PROBLEM

A capacitor with a metal gate and an insulator on p-type germanium is held at 300 K. All capacitances are per unit area. The readings are made for this exercise and rounded as data are:

• insulator capacitance C_ox = 100 nF/cm²
• saturated high-frequency capacitance in strong inversion C_min = 19.2 nF/cm²
• slope of 1/C² against gate voltage, in a sweep too fast for an inversion layer to form, S = 0.00870 cm⁴/(nF² V)

The standard uncertainties are 0.5 % for each capacitance and 2 % for S, and the errors are independent. The static dielectric constant is 16.2 (compiled value, 300 K, Ioffe Institute).

Find the bulk hole density N, the bulk potential u_B = ln(N/n_i) and the intrinsic density n_i, with their uncertainties.

Premises: uniform doping, no charge exchange with traps, classical electrons and Boltzmann statistics. For C_min the bias point is in equilibrium. The ac signal leaves the number of inversion electrons fixed, but they redistribute in depth with a flat quasi-Fermi level.

SOLUTION

Units. V_T = kT/q and L = √(εV_T/(qN)). Band bending u is in V_T, depth z in L, field F in V_T/L, charge per area in qNL, and electron density n in N. The index s marks the semiconductor surface.

(a) Hole density

In the fast sweep the semiconductor charge is that of a depletion layer with a sharp edge at depth W. Up to a constant,

V = qNW/C_ox + qNW²/(2ε),  1/C = dV/d(qNW) = 1/C_ox + W/ε.

Hence d(1/C²)/dV = (2/C)(1/ε)(dW/dV) = 2/(qεN), because dW/dV = C/(qN). So

N = 2/(qεS) = 1.00 × 10¹⁵ cm⁻³,  L = 152 nm.

(b) The ac width

The semiconductor capacitance C_s is in series with C_ox:

1/C_s = 1/C_min − 1/C_ox,  C_s = 23.8 nF/cm².

The ac width is W_ac = ε/C_s = 604 nm, and ω = W_ac/L = 3.97.

(c) What redistribution does to the width

Let D be the depletion charge, which is also the field just below the inversion layer, and Q the electron charge. Integrating Poisson's equation twice gives

u_s = ∫z(1 − e^(−u))dz + ∫z n dz.

Without electrons, the first integral of Poisson's equation is D² = 2(u_s − 1 + e^(−u_s)). With e^(−u_s) dropped, the depletion part of u_s is 1 + D²/2. A thin electron layer at the surface, where holes are absent, leaves this part unchanged.

For D ≫ 1 the acceptor charge inside the electron layer is dropped. With v = u_s − u, the density is n = n_s e^(−v) and the field obeys F² = D² + 2n. The electron part is then

∫z n dz = ∫(F − D)dz = ∫(1 − D/F)dv = 2∫dF/(F + D) = 2 ln(1 + Q/(2D)),

where F runs from D to D + Q. Therefore

u_s = 1 + D²/2 + 2 ln(1 + Q/(2D)).

At fixed Q the added charge is dD, so

ω = (∂u_s/∂D)_Q = D − 2Q/[D(2D + Q)] → D − 2/D for Q → ∞.

The polarised layer shortens the ac width by 2L/D = 2kT/(qE_d), where E_d = DV_T/L is the depletion field below the layer.

Equilibrium at the bias point fixes D. There n_s = e^(u_s − 2u_B), while F_s = D + Q gives n_s = Q(Q + 2D)/2. Eliminating u_s,

1 + D²/2 = 2u_B + ln[2D²Q/(Q + 2D)] → 2u_B + ln(2D²).

Define u_e = 1 + ω²/2, the band bending of a plain depletion layer of width W_ac. Since ω² = D² − 4 + 4/D², u_e lies 2 below 1 + D²/2, up to terms of order 1/D². To the same order,

u_e = 2u_B + ln[4(u_e − 1)] − 2.

At given D, redistribution raises C_s by the fraction D/ω − 1 = 2/(D² − 2), which is 1/(u_e − 1) to leading order.

(d) First estimate of u_B

The data give u_e = 8.87, so the leading-order rise of C_s is 13 %. Solving the law for u_B,

2u_B = u_e + 2 − ln[4(u_e − 1)] = 7.42,

so u_B = 3.71 and n_i = N e^(−u_B) = 2.44 × 10¹³ cm⁻³.

Leaving out redistribution removes the term +2. It lowers u_B by 1 and multiplies the inferred n_i by e.

(e) Correction for finite u_B

Now keep the acceptor charge inside the layer. Write the excess electron density as n = e^(−b)(e^u − 1), with b = 2u_B at the bias point. A shift of the electron quasi-Fermi level changes b. Poisson's equation gives

F² = 2[u − 1 + e^(−u) + e^(−b)(e^u − 1 − u)],
D = ∫(1 − e^(−u))/F du, from 0 to u_s.

At fixed Q, F_s = D + Q gives dF_s = dD. For u_s → ∞, F_s → √2 e^((u_s − b)/2), so du_s − db = 2dD/F_s → 0. The saturated width is therefore ω = db/dD, or

1/ω = ∫ (1 − e^(−u)) e^(−b)(e^u − 1 − u)/F³ du, from 0 to ∞.

Evaluate this at the first estimate and at a value of b larger by 1/2:

b = 7.42: ω = 3.863
b = 7.92: ω = 4.015

The slope is dω/db = 0.305. The straight line through the two points meets the measured ω at b = 7.77, and the integral evaluated there returns ω = 3.969. Hence

u_B = 3.89,  n_i = 2.05 × 10¹³ cm⁻³.

The saturated ac width ω, in units of L, is plotted against u_B for the full integral, for the leading-order law of part (d), and for that law with redistribution left out. The measured ω = 3.97 meets these curves at u_B = 3.89, 3.71 and 2.71, respectively. Leaving out redistribution thus shifts the inferred u_B much more than the correction for finite u_B does.

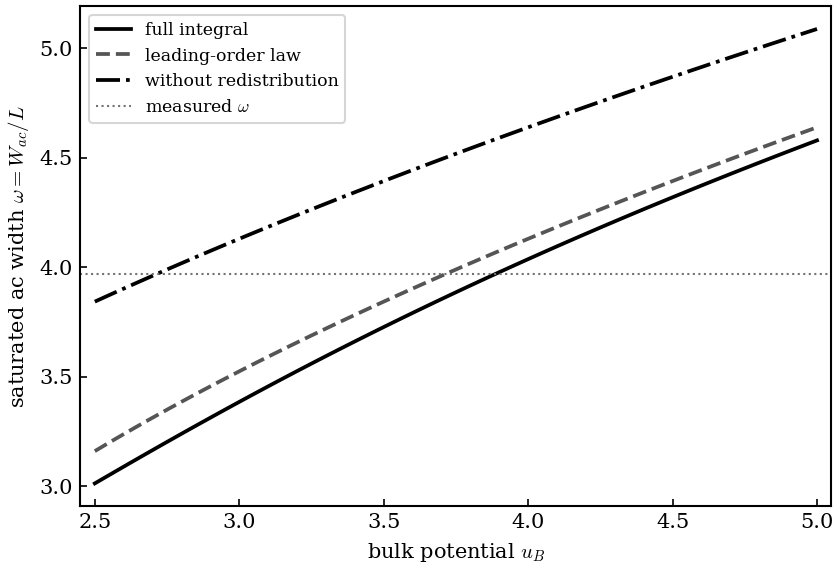

(f) How the data errors carry through

From N ∝ 1/S, δN/N = −δS/S. From the series formula,

δW_ac/W_ac = −(C_s/C_min) δC_min/C_min + (C_s/C_ox) δC_ox/C_ox.

Since ω ∝ W_ac √N,

δω/ω = δW_ac/W_ac − ½ δS/S.

With G = ½ω db/dω = 6.51, the bulk potential changes by δu_B = G δω/ω. Because ln n_i = ln N − u_B,

δn_i/n_i = −G δW_ac/W_ac + (G/2 − 1) δS/S.

An error in S enters n_i twice, through N and through L, with opposite signs. The two contributions must be added before squaring. The independent errors then combine to

σ(W_ac)/W_ac = 0.63 %
σ(N)/N = 2 %
σ(u_B) = G√[(σ(W_ac)/W_ac)² + (σ(S)/(2S))²] = 0.077
σ(n_i)/n_i = √[(G σ(W_ac)/W_ac)² + ((G/2 − 1)σ(S)/S)²] = 6.1 %

Under the stated premises, leaving out redistribution changes the first estimate of n_i by the factor e from part (d), a larger relative change than this uncertainty.

ANSWER

N = 1.00 × 10¹⁵ cm⁻³, with relative uncertainty 2 %
u_B = 3.89 ± 0.077
n_i = 2.05 × 10¹³ cm⁻³, with relative uncertainty 6.1 %

These uncertainties cover the three readings. The dielectric constant, the temperature and the premises are taken as given.